THE HOHENBERG–KOHN FUNCTIONAL AND THE VARIATIONAL PRINCIPLE FOR THE DENSITY

The ground-state energy of N electrons can be found by minimising over their density, a function of three coordinates, in place of their wave function, a function of 3N coordinates. The energy to be minimised splits into one term that contains the external potential and one that does not. This result is derived twice, by contradiction and by constrained search, and both derivations are then worked through for an electron bound to a donor.

1. PREMISES AND STATEMENT OF THE RESULT

The system. Take a fixed number N of electrons in a single isotropic parabolic band of effective mass m*, inside an unbounded uniform dielectric of relative permittivity εᵣ. The treatment is nonrelativistic, there is no magnetic field, and the charges that create the external potential are held fixed. With e the elementary charge, lengths are measured in a* and energies in E*, where

  a* = 4πε₀εᵣħ²/(m*e²),   E* = ħ²/(m*a*²) = e²/(4πε₀εᵣa*).   (1)

For the free-electron mass and εᵣ = 1 these units are the Bohr radius and the hartree. In them the Hamiltonian is

  H_v = T + W + V,
  T = −(1/2) Σᵢ ∇ᵢ²,   W = Σ_(i<j) 1/|rᵢ − rⱼ|,   V = Σᵢ v(rᵢ).   (2)

T is the kinetic energy and W is the repulsion between the electrons. The external potential v(r) is the potential energy of one electron, measured from the band edge, so an attractive centre makes it negative. It is real, acts by multiplication and does not depend on spin. All systems compared below share N, T and W, and differ in v.

Admissible potentials and states. A potential is admissible if it is a bounded function plus a finite number of Coulomb terms, each proportional to 1/|r − R| for some fixed point R. Functions that agree almost everywhere, that is, apart from a set of zero volume, are treated as equal. A state Ψ is admissible if it is normalised, is antisymmetric under exchange of electrons and has finite kinetic energy. Hardy's inequality, ∫|f|²/r² d³r ≤ 4∫|∇f|² d³r, then makes each term of the energy finite and bounds the total from below. All potentials and states below are admissible.

The density. The density of a state is

  n(r) = N Σ_spins ∫ |Ψ(r, r₂, …, r_N)|² d³r₂ … d³r_N,   (3)

so that ∫n = N. An integral written without a volume element runs over all space. Square brackets mark a functional, a rule that assigns one number to a whole function.

Because |Ψ|² is symmetric under exchange, each of the N terms of V has the same expectation value, namely (1/N)∫v n. Adding them gives

  ⟨Ψ|H_v|Ψ⟩ = ⟨Ψ|T + W|Ψ⟩ + ∫v n.   (4)

The external potential therefore enters the energy through the density, and two states of the same density have the same external energy.

The Rayleigh–Ritz principle. Let E₀[v] be the infimum, or greatest lower bound, of the energy (4) over all states. Then

  ⟨Ψ|H_v|Ψ⟩ ≥ E₀[v],   (5)

and equality holds if and only if H_vΨ = E₀[v]Ψ. Such a state is a ground state of v, and its density is a ground-state density of v. A density is called v-representable if it is a ground-state density of some potential. That potential is called a generating potential of the density and is written u, to keep it apart from the potential v of the problem being solved.

The result. Let n be v-representable, and let Ψ[n] be a ground state that has this density. Then the number

  F[n] = ⟨Ψ[n]|T + W|Ψ[n]⟩   (6)

is fixed by n, with no reference to v. This independence of v is what is meant by calling F universal. Moreover, for ∫n = N,

  E_v[n] = F[n] + ∫v n ≥ E₀[v],   (7)

with equality if and only if n is a ground-state density of v. If the ground state of v is nondegenerate, there is one such density.

Three things must be proved: that (6) has a single value for each n, that the inequality (7) holds, and that equality singles out the ground state.

2. FIRST DERIVATION: UNIQUENESS BY CONTRADICTION

This route shows that the chain from potential to ground state to density can be run backwards. It takes two further premises for every potential it considers, v and the generating potentials included.

(P1) The ground state exists and is nondegenerate, meaning unique up to a constant phase factor.

(P2) The ground state is nonzero almost everywhere: for almost every set of electron positions, at least one spin component differs from zero.

Step A1. Different potentials have different ground states.

Let v and v′ differ by more than a constant, and let their ground-state energies be E and E′. Suppose that they share a ground state Ψ. Then H_vΨ = EΨ and H_v′Ψ = E′Ψ. On subtracting these equations, T and W cancel and leave

  [Σᵢ Δv(rᵢ) − (E − E′)] Ψ = 0,   with Δv = v − v′.   (8)

By (P2) we may divide by Ψ, so the bracket vanishes for almost all positions. Hold r₂, …, r_N fixed and let r₁ vary. Every term of the bracket other than Δv(r₁) stays constant, so Δv(r₁) must be constant too. This contradicts the choice of v and v′. Their ground states Ψ and Ψ′ therefore differ by more than a phase.

Step A2. Different ground states have different densities.

Let Ψ and Ψ′ be ground states of v and v′ that differ by more than a phase, with densities n and n′. Use Ψ′ as a trial state for H_v. By (P1) it is not a ground state of v, so (5) is a strict inequality. With (4),

  E < ⟨Ψ′|H_v|Ψ′⟩ = E′ + ∫(v − v′) n′.   (9)

Now exchange the roles and use Ψ as a trial state for H_v′:

  E′ < ⟨Ψ|H_v′|Ψ⟩ = E + ∫(v′ − v) n.   (10)

Add the two inequalities. The sum E + E′ appears on both sides and cancels, leaving

  ∫(v − v′)(n − n′) < 0.   (11)

If n were equal to n′, this would read 0 < 0. Hence the densities differ. Inequality (11) also fixes the sign of the response: weighted by the change of potential, the density moves away from where the potential energy is raised.

Step A3. The functional is well defined.

Suppose that two potentials generate the same density n. By Step A2 they have the same ground state, and by Step A1 they then differ by a constant at most. The density thus determines its generating potential u up to a constant, and its ground state Ψ[n] up to a phase. This is the first Hohenberg–Kohn theorem.

The phase cancels between the two sides of the bracket in (6), and the operator T + W contains no external potential. So F[n] is a single number fixed by n. Applying (4) to the generating potential gives a second form,

  F[n] = E₀[u] − ∫u n.   (12)

Adding a constant C to u raises both E₀[u] and ∫u n by NC, so the free constant drops out of (12). The potential u in this formula is itself fixed by n, and the potential v of the problem does not occur.

Step A4. The inequality.

Now choose the problem potential v and any v-representable trial density n. The state Ψ[n] is admissible and has density n. Equations (4), (5) and (6) give

  E_v[n] = ⟨Ψ[n]|T + W|Ψ[n]⟩ + ∫v n = ⟨Ψ[n]|H_v|Ψ[n]⟩ ≥ E₀[v].   (13)

In words, the energy assigned to a trial density is the energy, in the potential v, of the state that would be the ground state in the potential u.

Step A5. The case of equality.

Let Ψ₀ be the ground state of v and n₀ its density. If n = n₀, Step A3 gives Ψ[n] = Ψ₀ up to a phase, and (13) is an equality. Conversely, if (13) is an equality, then Ψ[n] is a ground state of v by (5). By (P1) it equals Ψ₀ up to a phase, so n = n₀. This completes the first derivation.

3. SECOND DERIVATION: CONSTRAINED SEARCH

This route starts again from (4) and (5). It uses neither (P1) nor (P2), nor any step of Section 2. It builds a functional from T + W with no potential at all, and afterwards identifies that functional with F.

Step B1. Sort the states by density.

Call a density N-representable if it is the density of at least one admissible N-electron state, whether or not that state is a ground state. For such a density let S(n) be the set of all states that have it. Every state belongs to one and just one of these sets. Define

  Q[n] = inf ⟨Φ|T + W|Φ⟩,   taken over all Φ in S(n).   (14)

Both T and W have non-negative expectation values, and S(n) is not empty, so Q[n] is a finite non-negative number. Its definition contains n, T and W and nothing else. It is independent of v by construction.

Step B2. Minimise in two stages.

For any potential v and any Φ in S(n), equations (4) and (5) give

  ⟨Φ|T + W|Φ⟩ ≥ E₀[v] − ∫v n.

The right side is the same for every member of S(n). It is thus a lower bound on the set of numbers in (14), and it cannot exceed their greatest lower bound. Therefore

  Q[n] + ∫v n ≥ E₀[v].   (15)

This bound cannot be raised. By the definition of E₀[v], for any δ > 0 there is a state with energy below E₀[v] + δ. For the density of that state, the left side of (15) is no larger than the energy of the state, and so it too lies below E₀[v] + δ. Since δ is arbitrary,

  E₀[v] = inf {Q[n] + ∫v n},   taken over all N-representable n.   (16)

The search over states has been split in two. The inner search (14) runs at fixed density and is the same for all potentials. The outer search (16) runs over densities and contains v in a single integral.

Step B3. Ground states solve the inner search.

Let n be v-representable. Take any generating potential u and any ground state Ψ of u that has density n. For every Φ in S(n), the Rayleigh–Ritz principle for u gives

  ⟨Φ|T + W|Φ⟩ + ∫u n ≥ E₀[u] = ⟨Ψ|T + W|Ψ⟩ + ∫u n.

The two integrals are equal and cancel. So no member of S(n) has a lower value of T + W than Ψ has. Since Ψ is itself a member, it attains the infimum:

  ⟨Ψ|T + W|Ψ⟩ = Q[n].   (17)

The right side of (17) does not depend on which u or which Ψ was chosen. Every ground state with density n therefore gives the same number in (6), and that number is Q[n]. Hence F[n] is well defined and independent of v, and F[n] = Q[n] on the v-representable densities. Substituting this in (15) gives the inequality (7).

Step B4. The case of equality.

Suppose that n is the density of a ground state Ψ of v. Then (17) and (4) give E_v[n] = ⟨Ψ|H_v|Ψ⟩ = E₀[v].

Conversely, suppose that n is v-representable and E_v[n] = E₀[v]. By Step B3 some state Ψ in S(n) attains Q[n]. Its energy in the potential v is Q[n] + ∫v n, which equals E₀[v]. By (5) it is a ground state of v, so n is a ground-state density of v. If v has several ground-state densities, equality holds at each of them and at no other v-representable density. This completes the second derivation.

4. WORKED EXAMPLE: A HYDROGENIC DONOR

Take one electron, so that W = 0, bound to a point charge Ze at the origin. Its potential is v = −Z/r, where r now denotes the distance from the origin. For Z = 1, the free-electron mass and εᵣ = 1, this is the hydrogen atom with a fixed nucleus, for which a* = 0.0529 nm and E* = 27.2 eV.

For a model semiconductor, assume an effective mass of 0.25 free-electron masses and assume εᵣ = 12. Equation (1) then gives a* = 2.54 nm and E* = 47.2 meV. All donor values below belong to this model.

As trial densities take the hydrogenic densities of charge ζ > 0,

  n_ζ(r) = (ζ³/π) exp(−2ζr).   (18)

The parameter ζ labels the trial density, while Z belongs to the problem. The integrals needed follow from d³r = 4πr² dr and ∫₀^∞ rᵖ exp(−br) dr = p!/bᵖ⁺¹, for whole p ≥ 0 and b > 0. They give

  ∫n_ζ = 1,   ∫n_ζ/r = ζ,   ∫v n_ζ = −Zζ.   (19)

The functional by the first route.

Hold the spin direction fixed, so that the two spin orientations do not count as a degeneracy. To find the generating potential, try the state φ = √n_ζ, which is proportional to exp(−ζr). Its Laplacian is

  ∇²φ = d²φ/dr² + (2/r) dφ/dr = (ζ² − 2ζ/r) φ.

The Schrödinger equation −(1/2)∇²φ + uφ = Eφ then requires

  u(r) − E = ∇²φ/(2φ) = ζ²/2 − ζ/r.   (20)

Choose the free constant so that u vanishes at infinity. Then u = −ζ/r and E = −ζ²/2. The bound levels of this Coulomb potential are −ζ²/(2j²) with j = 1, 2, …, and the lowest is nondegenerate. So φ is the ground state and (P1) holds. Since φ is positive everywhere, (P2) holds as well. Each n_ζ is therefore v-representable, and (12) with (19) gives

  F[n_ζ] = −ζ²/2 + ζ² = ζ²/2.   (21)

The functional by the second route.

Here the spin is left free. A one-electron state has two spin components ψ_s, with n = Σ_s |ψ_s|². Differentiating gives ∇n = 2 Re Σ_s conj(ψ_s) ∇ψ_s, where conj denotes the complex conjugate. The Cauchy–Schwarz inequality turns this into

  |∇n|² ≤ 4n Σ_s |∇ψ_s|².

The kinetic energy is (1/2)∫Σ_s |∇ψ_s|², so it is at least (1/8)∫|∇n|²/n, with the integrand taken as zero where n vanishes. The state √n with a fixed spin direction reaches this bound. For N = 1 the inner search is therefore solved by

  Q[n] = (1/8) ∫|∇n|²/n.   (22)

For the trial densities |∇n_ζ| = 2ζ n_ζ. Hence Q[n_ζ] = (1/8)(4ζ²)∫n_ζ = ζ²/2, which agrees with (21) and was obtained without finding any potential.

The states φ exp(ikr), with k real, show the inner search at work. All of them have the density n_ζ, and their kinetic energy is (ζ² + k²)/2. The phase adds energy without changing the density, and the search selects k = 0.

The variational principle.

Adding (19) and (21) and completing the square gives

  E_v[n_ζ] = ζ²/2 − Zζ = −Z²/2 + (ζ − Z)²/2.   (23)

Since E₀[v] = −Z²/2, the excess over the ground-state energy is (ζ − Z)²/2. It is positive for ζ ≠ Z and zero for ζ = Z, as (7) requires. For Z = 1 the values are as follows.

  ζ | donor F (meV) | donor ∫v n (meV) | donor E_v (meV) | hydrogen E_v (eV)
  1/2 | 5.91 | -23.62 | -17.72 | -10.20
  3/4 | 13.29 | -35.43 | -22.14 | -12.76
  1 | 23.62 | -47.24 | -23.62 | -13.61
  5/4 | 36.91 | -59.05 | -22.14 | -12.76
  3/2 | 53.15 | -70.86 | -17.72 | -10.20

Compressing the density lowers the external energy in proportion to ζ and raises F in proportion to ζ². The two slopes cancel at ζ = Z.

Inequality (11) can be evaluated too. For v = −Z/r and v′ = −ζ/r, equation (19) gives ∫(v − v′)(n_Z − n_ζ) = −(Z − ζ)². This is negative whenever the two potentials differ.

The same functional in another potential.

Because F does not depend on v, equation (21) can be used again when the potential changes. Give the donor with Z = 1 a fixed screened potential v_s = −exp(−κr)/r. With an assumed screening length λ of 10 nm, κ = a*/λ = 0.254. This potential is admissible, since it differs from −1/r by a bounded function. One new integral is needed, and it gives

  F[n_ζ] + ∫v_s n_ζ = ζ²/2 − 4ζ³/(2ζ + κ)².   (24)

Setting the derivative with respect to ζ to zero yields

  (2ζ + κ)³ = 4ζ(2ζ + 3κ).   (25)

The root between 1/2 and 3/2 is a minimum of (24). It lies at ζ = 0.962, where the energy is −13.6 meV. By (7), the lowest energy in the screened potential lies at least 13.6 meV below the band edge.

This bound is strict. Equality would make φ a ground state of v_s by Step B4, and (20) would then force v_s to equal −ζ/r plus a constant, which it does not. A restricted family of trial densities thus gives an upper bound on E₀, and it reaches E₀ when it contains a ground-state density.

The lower curve in the figure touches the line E₀ = −23.6 meV at ζ = 1 and lies above it everywhere else: it is the energy (23) of the unscreened model donor with Z = 1, whose ground-state density belongs to the trial family. The upper curve is the energy (24), built from the same F with a screening length of 10 nm. Screening raises the minimum to −13.6 meV, which is only an upper bound on the ground-state energy in v_s, and moves it to the slightly more spread-out density with ζ = 0.962.

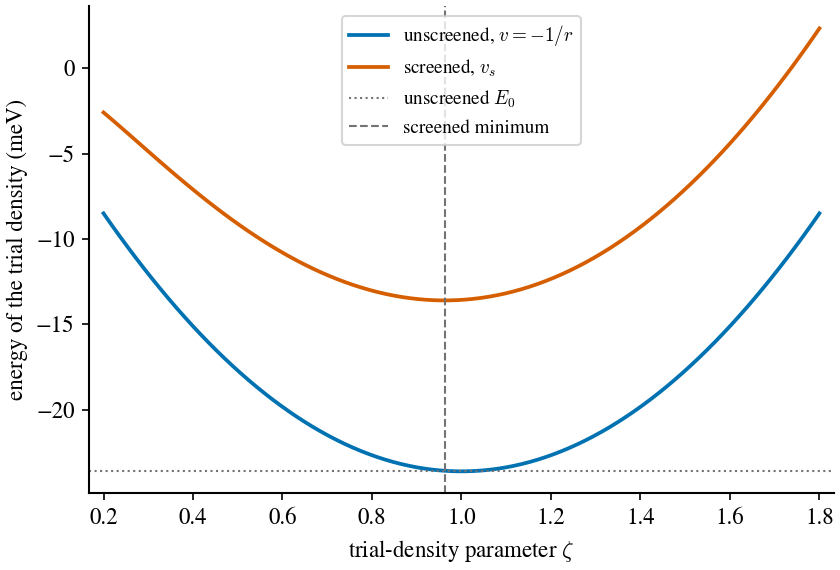

5. WHAT EACH ROUTE ASSUMES

Premises common to both.

Both routes use the Rayleigh–Ritz principle (5). Both need a multiplicative, spin-independent potential, so that (4) holds. Both keep T, W and N fixed while the potential varies.

Keeping T and W fixed limits the sense in which F is universal. With units restored, the density (18) is proportional to exp(−2r/ℓ) with ℓ = a*/ζ, and (21) becomes F = ħ²/(2m*ℓ²). The same density therefore has a different F in a band of different mass. For two or more electrons, εᵣ enters as well, through W. One functional serves all admissible potentials at given m* and εᵣ.

The condition ∫n = N cannot be dropped. If (22) is applied to the density γn_Z with γ > 0, both Q and ∫v n are multiplied by γ. The total is −γZ²/2, which falls below E₀[v] for γ > 1.

Premises of the first route.

The trial density must be v-representable, since otherwise there is no ground state to insert in (6). Premise (P1) makes (9) and (10) strict, and it makes the minimising density unique in Step A5. Premise (P2) is used once, for the division by Ψ in Step A1. It is needed to recover the potential from the density, whereas Step A2 by itself fixes Ψ[n] and hence F[n]. In return for these premises, the route proves that the density determines the state and the potential, as well as the number F[n].

Premises of the second route.

The inequality (15) needs an N-representable density and no more. It allows degenerate ground states, so the donor's spin did not have to be fixed. The equality condition needs a state that attains the infimum (14). Step B3 supplies one for every v-representable density, and for N = 1 the state √n supplies one for every N-representable density. The route does not construct a generating potential.

The domain of the second route is strictly larger. Consider the one-electron density

  n(r) = (2 − r)² exp(−r)/(32π),   (26)

which is normalised and vanishes on the sphere r = 2. Here |∇n|²/n = (4 − r)² exp(−r)/(32π), so (22) gives Q = 1/8. Also ∫n/r = 1/4. For Z = 1 the left side of (15) is 1/8 − 1/4 = −1/8, which lies above E₀ = −1/2. For the model donor these two energies are −5.91 meV and −23.6 meV.

Suppose that (26) had a generating potential u. The state √n attains Q[n], so by Step B4 it would be a ground state of u and would satisfy ∇²√n = 2(u − E)√n. But √n contains the factor |2 − r|, so its radial slope jumps at r = 2, and its Laplacian contains a delta function on that sphere. The right side contains no such term for any admissible u. The density (26) is therefore not v-representable: Q assigns it a value, while (6) does not.

The two routes combined.

Let n be a ground-state density of both u and v, with degeneracy allowed. By Step B3, a ground state of u with this density attains Q[n]. By Step B4, that same state is a ground state of v. If it satisfies (P2), the subtraction (8) shows that u − v is constant. Under (P2), a ground-state density therefore determines its potential up to a constant even when (P1) is dropped.